## The Coulomb shadow cone

An atom that repels the ions of a parallel beam leaves behind it a region that no ion enters, called the shadow cone. We derive the radius of this region at a distance $d$ behind the atom, first for small deflections and then from the complete orbits. The second derivation extends the result to ions of every impact parameter and gives the error of the small-angle radius.

### Premises and conventions

1. The ion and the atom are positive point charges $Z_1q$ and $Z_2q$, where $q$ is the elementary charge. At separation $r$ they interact through the unscreened Coulomb potential
$$
V(r)=\frac{Z_1Z_2e^2}{r},\qquad e^2\equiv\frac{q^2}{4\pi\varepsilon_0}. \tag{1}
$$
2. The atom is held fixed at the origin. Its field is the sole force on an ion, so the ions neither lose energy to electrons nor act on one another.
3. An ion has mass $M$ and obeys classical, nonrelativistic mechanics.
4. Far upstream, all ions move in the $+z$ direction with the same speed $v$ and kinetic energy $E=Mv^2/2$. The incident flux $J$, the number of ions per unit area and time, is uniform.

The *axis* is the line through the atom parallel to the incident beam. The distance of an ion from the axis is $\rho$, so that $r^2=\rho^2+z^2$, and the value of $\rho$ far upstream is the impact parameter $p$. The force is central, so each orbit lies in a plane containing the axis, and the family of orbits is symmetric under rotation about the axis. It is therefore enough to follow the motion in one $(z,\rho)$ plane. We observe the ions where they cross the plane $z=d$, with $d>0$.

The charges and the energy combine into one length,

$$
b=\frac{Z_1Z_2e^2}{E}. \tag{2}
$$

Since $V(b)=E$, this is the distance at which an ion aimed straight at the atom comes to rest and turns back. The last premise compares it with the distance of observation.

5. For the small-angle results, $b\ll d$.

### The deflection of one ion

The repulsive force has magnitude $Z_1Z_2e^2/r^2=bE/r^2$ and points away from the origin. Its components across and along the beam are

$$
F_\rho=\frac{bE\,\rho}{(\rho^2+z^2)^{3/2}},\qquad F_z=\frac{bE\,z}{(\rho^2+z^2)^{3/2}}. \tag{3}
$$

Both are proportional to $b$. To find the deflection to first order in $b$, we may evaluate the force on the undeflected path, $\rho=p$ and $z=vt$, because a change of the path is itself of order $b$ and alters the force at order $b^2$. On that path $d/dt=v\,d/dz$, and the transverse equation of motion becomes

$$
Mv^2\,\frac{d^2\rho}{dz^2}=\frac{bE\,p}{(p^2+z^2)^{3/2}}. \tag{4}
$$

The mass drops out when we put $Mv^2=2E$. The function $p/(p^2+z^2)^{3/2}$ has the antiderivative $z/\bigl(p\sqrt{p^2+z^2}\bigr)$, which tends to $-1/p$ far upstream. The slope of the path vanishes there by premise 4, so one integration gives

$$
\frac{d\rho}{dz}=\frac{b}{2p}\left(1+\frac{z}{\sqrt{p^2+z^2}}\right). \tag{5}
$$

Far downstream the bracket tends to 2. For a small deflection the final slope equals the scattering angle $\theta$, and hence

$$
\theta=\frac{b}{p}=\frac{Z_1Z_2e^2}{E\,p}. \tag{6}
$$

The angle is small when $p\gg b$. Equation (5) also shows where the deflection is acquired: the stretch $-L<z<L$ supplies the fraction $L/\sqrt{L^2+p^2}$ of it. The path thus bends over a length of order $p$ around the atom.

A second integration, with $\rho\to p$ far upstream, gives the path itself. The combination $z+\sqrt{p^2+z^2}$ is an antiderivative of the bracket in (5) and vanishes as $z\to-\infty$, so

$$
\rho(z)=p+\frac{b}{2p}\left(z+\sqrt{p^2+z^2}\right). \tag{7}
$$

For $z\gg p$ the square root may be replaced by $z$, and (7) becomes the straight line $\rho=p+\theta z$. This outgoing line meets the incoming line $\rho=p$ at $z=0$. Seen from a distance, the ion therefore travels straight to the plane of the atom, turns there through the angle (6), and travels straight on. It crosses the plane of observation at the radius

$$
\rho(p)=p+\frac{bd}{p},\qquad b\ll p\ll d. \tag{8}
$$

### The smallest crossing radius

The two terms of (8) vary in opposite directions. An ion with a large impact parameter is deflected little but starts far from the axis. An ion with a small impact parameter starts near the axis but is turned sharply away from it. The derivative

$$
\frac{d\rho}{dp}=1-\frac{bd}{p^2} \tag{9}
$$

is negative below and positive above the impact parameter

$$
p_c=\sqrt{bd}, \tag{10}
$$

so $\rho(p)$ has its minimum there. The value of the minimum is displayed by completing the square in (8):

$$
\rho(p)=2\sqrt{bd}+\frac{\left(p-\sqrt{bd}\right)^2}{p}. \tag{11}
$$

The last term cannot be negative, and it vanishes at $p=p_c$. The smallest radius at which an ion crosses the plane is therefore

$$
\boxed{\,R_c=2\sqrt{bd}=2\sqrt{\frac{Z_1Z_2e^2\,d}{E}}\,} \tag{12}
$$

This is the Coulomb shadow-cone radius. The ion that reaches the edge of the shadow is scattered through

$$
\theta_c=\frac{b}{p_c}=\sqrt{\frac{b}{d}}. \tag{13}
$$

Its sideways displacement $\theta_cd$ equals $p_c$. One half of $R_c$ is thus the initial offset of this ion and the other half is its deflection, which accounts for the factor 2 in (12).

The minimum must lie in the range for which (8) was derived. From (10),

$$
\frac{b}{p_c}=\frac{p_c}{d}=\sqrt{\frac{b}{d}}, \tag{14}
$$

so the two conditions $b\ll p_c$ and $p_c\ll d$ both follow from premise 5.

Equation (12) holds for each plane that satisfies this premise. The boundary of the shadow is therefore the surface $\rho^2=4bz$, a paraboloid of revolution. Its slope at $z=d$ is $\sqrt{b/d}=\theta_c$, so the path of the edge ion is tangent to it: the boundary is the envelope of the outgoing paths, and a different ion touches it at each distance. The radius grows as the square root of $Z_1Z_2d$ and falls as $E^{-1/2}$. At a given energy it does not depend on the mass of the ion. The shadowed area, $\pi R_c^2=4\pi bd$, is proportional to the distance behind the atom.

### The flux outside the shadow

To find how the ions are distributed over the plane, we solve (8) for the impact parameter. Multiplication by $p$ gives $p^2-\rho p+bd=0$, with the roots

$$
p_\pm=\tfrac12\left(\rho\pm\sqrt{\rho^2-R_c^2}\right). \tag{15}
$$

For $\rho<R_c$ there is no real root, which restates the existence of the shadow. For $\rho>R_c$ two impact parameters lead to the same radius, one on each side of $p_c$, and their product is $bd$. If $\rho\ll d$, both lie in the range of (8), because $p_+<\rho\ll d$ and $p_-=bd/p_+>bd/\rho\gg b$.

The ions that cross the plane inside a circle of radius $\rho$ are those with $p_-<p<p_+$. Upstream they occupy an annulus of area $\pi(p_+^2-p_-^2)$. Since the number of ions is conserved, the number passing through the circle per unit time is

$$
N(\rho)=J\pi\,(p_++p_-)(p_+-p_-)=J\pi\rho\sqrt{\rho^2-R_c^2}. \tag{16}
$$

The local flux is $dN/d\rho$ divided by the circumference $2\pi\rho$. Relative to the incident flux it is zero for $\rho<R_c$, and

$$
f(\rho)=\frac{1}{2\pi\rho J}\frac{dN}{d\rho}=\frac{\rho^2-R_c^2/2}{\rho\sqrt{\rho^2-R_c^2}},\qquad R_c<\rho\ll d. \tag{17}
$$

Squaring gives $f^2-1=R_c^4/\bigl[4\rho^2(\rho^2-R_c^2)\bigr]$. The small-angle expression (17) therefore exceeds 1 and approaches 1 for $\rho\gg R_c$. At the edge it diverges as $(\rho-R_c)^{-1/2}$, because $d\rho/dp$ vanishes at $p_c$ and neighbouring impact parameters arrive at the same radius to first order. The divergence is integrable, since $N$ in (16) is finite and goes to zero at the edge.

### The bound for every impact parameter

Equation (8) does not cover ions with $p$ comparable to $b$ or to $d$. To show that these stay out of the shadow too, we integrate the motion under premises 1 to 4 without expanding in $b$.

Let $\psi$ be the polar angle measured from the $+z$ direction, so that $z=r\cos\psi$ and $\rho=r\sin\psi$. The ion starts at $\psi=\pi$ with velocity components $u_z=v$ and $u_\rho=0$. Take $p>0$. A central force conserves angular momentum, which per unit mass reads

$$
\rho\,u_z-z\,u_\rho=-r^2\frac{d\psi}{dt}=vp. \tag{18}
$$

The angle $\psi$ thus decreases steadily and can replace time as the independent variable. With $E/M=v^2/2$, the force (3) gives the accelerations

$$
\frac{du_\rho}{dt}=\frac{bv^2}{2r^2}\sin\psi,\qquad \frac{du_z}{dt}=\frac{bv^2}{2r^2}\cos\psi. \tag{19}
$$

On division by $d\psi/dt=-vp/r^2$ the factor $r^2$ cancels:

$$
\frac{du_\rho}{d\psi}=-\beta v\sin\psi,\qquad \frac{du_z}{d\psi}=-\beta v\cos\psi,\qquad \beta\equiv\frac{b}{2p}. \tag{20}
$$

Integration from $\psi=\pi$ yields

$$
u_\rho=\beta v\,(1+\cos\psi),\qquad u_z=v\,(1-\beta\sin\psi). \tag{21}
$$

We insert these components into the left side of (18) and use $\sin^2\psi+\cos^2\psi=1$. The result is the equation of the orbit,

$$
r\,\bigl[\sin\psi-\beta(1+\cos\psi)\bigr]=p. \tag{22}
$$

The bracket equals $(1+\cos\psi)\bigl[\tan(\psi/2)-\beta\bigr]$. As $\psi$ decreases from $\pi$, it stays positive until $\psi$ reaches the angle $\theta$ given by

$$
\tan\frac{\theta}{2}=\frac{b}{2p}, \tag{23}
$$

where the ion recedes to infinity. This is Rutherford's relation. Its expansion, $\theta=b/p-b^3/(12p^3)+\dots$, begins with (6).

In the coordinates $z$ and $\rho$, the orbit (22) reads

$$
\rho=p+\frac{b}{2p}\,(r+z). \tag{24}
$$

It differs from the first-order path (7) in that the actual distance $r$ replaces the distance along the undeflected path. An ion with $p\le b/2$ has $\theta\ge\pi/2$ and does not reach the plane $z=d$. An ion with $p>b/2$ has $u_z>0$ throughout, by (21), and crosses that plane once. At the crossing $r>d$, so (24) and (11) give

$$
\rho>p+\frac{bd}{p}\ge R_c. \tag{25}
$$

Hence no ion, whatever its impact parameter, crosses the plane within $R_c$ of the axis.

The true edge of the shadow follows from the same orbit equation. Multiplying (24) by $p$, completing the square and using $\rho^2=(r+z)(r-z)$, we obtain

$$
\left(p-\frac{\rho}{2}\right)^2=\frac{\rho^2}{4}-\frac{b}{2}(r+z)=\frac14\,(r+z)\,(r-z-2b). \tag{26}
$$

The left side is not negative, and $r+z$ is positive off the axis. Every point of every orbit with $p>0$ therefore satisfies

$$
r-z\ge 2b, \tag{27}
$$

with equality where $\rho=2p$. The head-on ion obeys (27) as well, since it remains on the axis at $z\le-b$. On the plane $z=d$ the inequality becomes $\rho^2\ge(d+2b)^2-d^2=4b(d+b)$. The edge lies at

$$
R=2\sqrt{b(d+b)}=R_c\sqrt{1+\frac{b}{d}}, \tag{28}
$$

and it is reached by the ion with $p=R/2$, which exceeds $b/2$ as required. Because $\sqrt{1+x}<1+x/2$ for $x>0$, the error of the small-angle radius is bounded by

$$
0<\frac{R-R_c}{R_c}<\frac{b}{2d}. \tag{29}
$$

For a given $p>b/2$, the crossing radius is found by writing (24) at $z=d$ as $\rho-A=\beta\sqrt{\rho^2+d^2}$, with $A=p+\beta d$. Squaring gives a quadratic equation in $\rho$, whose root with $\rho>A$ is

$$
\rho=\frac{A+\beta\sqrt{A^2+(1-\beta^2)\,d^2}}{1-\beta^2}. \tag{30}
$$

### The next site of an atomic row

Let the atom be the first of a row of spacing $d$, with the beam parallel to the row. The second site then lies on the axis at $z=d$. We continue to consider the orbits in the field of the first atom alone. The distance $D$ from a point of an orbit to the second site obeys $D^2=\rho^2+(z-d)^2=r^2-2zd+d^2$. By (27), $z\le r-2b$, and so

$$
D^2\ge(r-d)^2+4bd\ge R_c^2. \tag{31}
$$

Both equalities hold at the point of the boundary with $r=d$ and $z=d-2b$, which exists when $d\ge b$. Under that condition $R_c$ is the least distance between the second site and any orbit. A second atom displaced from its site by less than $R_c$, in any direction, still lies in the shadow of the first.

### Numerical illustration: 2 MeV He on W ⟨100⟩

Take helium ions, $Z_1=$ 2, with $E=$ 2 MeV, incident along a ⟨100⟩ row of tungsten, $Z_2=$ 74. We represent the first atom by a fixed, unscreened nucleus and give the sites of the row an assumed spacing $d=$ 0.32 nm. The results below are those of this model, for orbits in the field of the first nucleus alone.

With $e^2=$ 1.440 eV nm, equation (2) gives $b=$ 0.107 pm. The ratio $b/d$ is 3.33 × 10⁻⁴, so premise 5 is satisfied. By (10) and (13), the ion that reaches the edge of the shadow at the second site has the impact parameter $p_c=$ 5.84 pm and is deflected through 1.05 degrees.

The table follows five ions to the plane of the second site. It lists the small-angle deflection (6), the small-angle crossing radius (8) and the crossing radius (30) of the complete orbit.

| $p/p_c$ | $p$ (pm) | $\theta$ (degrees) | $\rho$ from (8) (pm) | $\rho$ from (30) (pm) |
|---|---|---|---|---|
| 1/4 | 1.46 | 4.18 | 24.817 | 24.853 |
| 1/2 | 2.92 | 2.09 | 14.598 | 14.605 |
| 1 | 5.84 | 1.05 | 11.679 | 11.681 |
| 2 | 11.7 | 0.523 | 14.598 | 14.600 |
| 4 | 23.4 | 0.261 | 24.817 | 24.820 |

Impact parameters whose product is $p_c^2$ share one small-angle radius, as (15) requires. The second and fourth ions both arrive at $\rho=5R_c/4$, where the flux (17) is 1.13 times the incident flux. In each row the complete orbit passes farther from the axis than the small-angle path, in agreement with (25). The largest relative difference, that of the first row, is 0.0014.

The smallest radius is that of the middle row. Equation (12) gives it as

**$R_c=$ 11.7 pm,**

which is 3.65 percent of the spacing and encloses an area of 428 pm². The edge (28) of the complete orbits lies farther out by the fraction 1.7 × 10⁻⁴. In the field of the first nucleus alone, no ion passes within 11.7 pm of the second site.

The plot below shows the first-order paths (7) of the first four ions of the table, for $b=$ 0.107 pm, together with the shadow boundary $\rho^2=4bz$; the scale across the beam is greatly enlarged. The ions with $p<p_c$ are turned sharply, touch the boundary close behind the atom and then move away from it, while the ion with $p=2p_c$ has not yet reached it. The ion with $p=p_c$ touches the boundary in the plane of the second site, $z=d=$ 0.32 nm, at the radius $R_c=$ 11.7 pm.

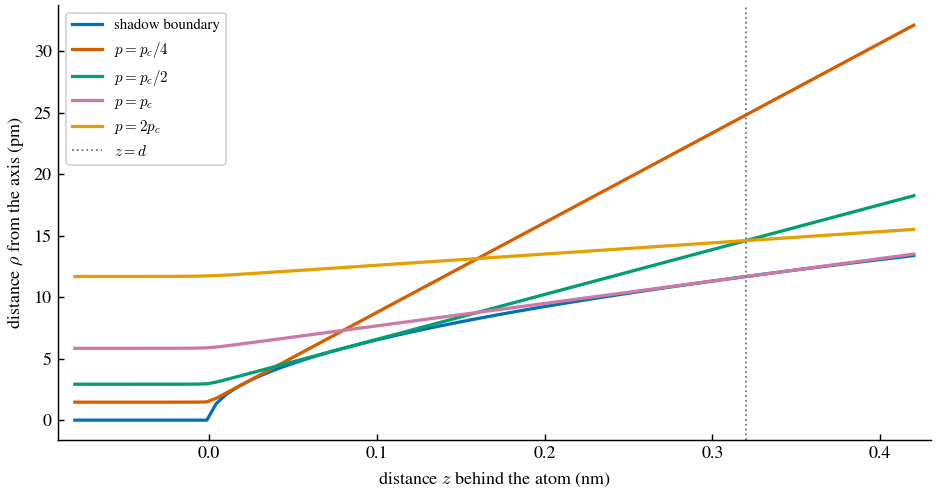

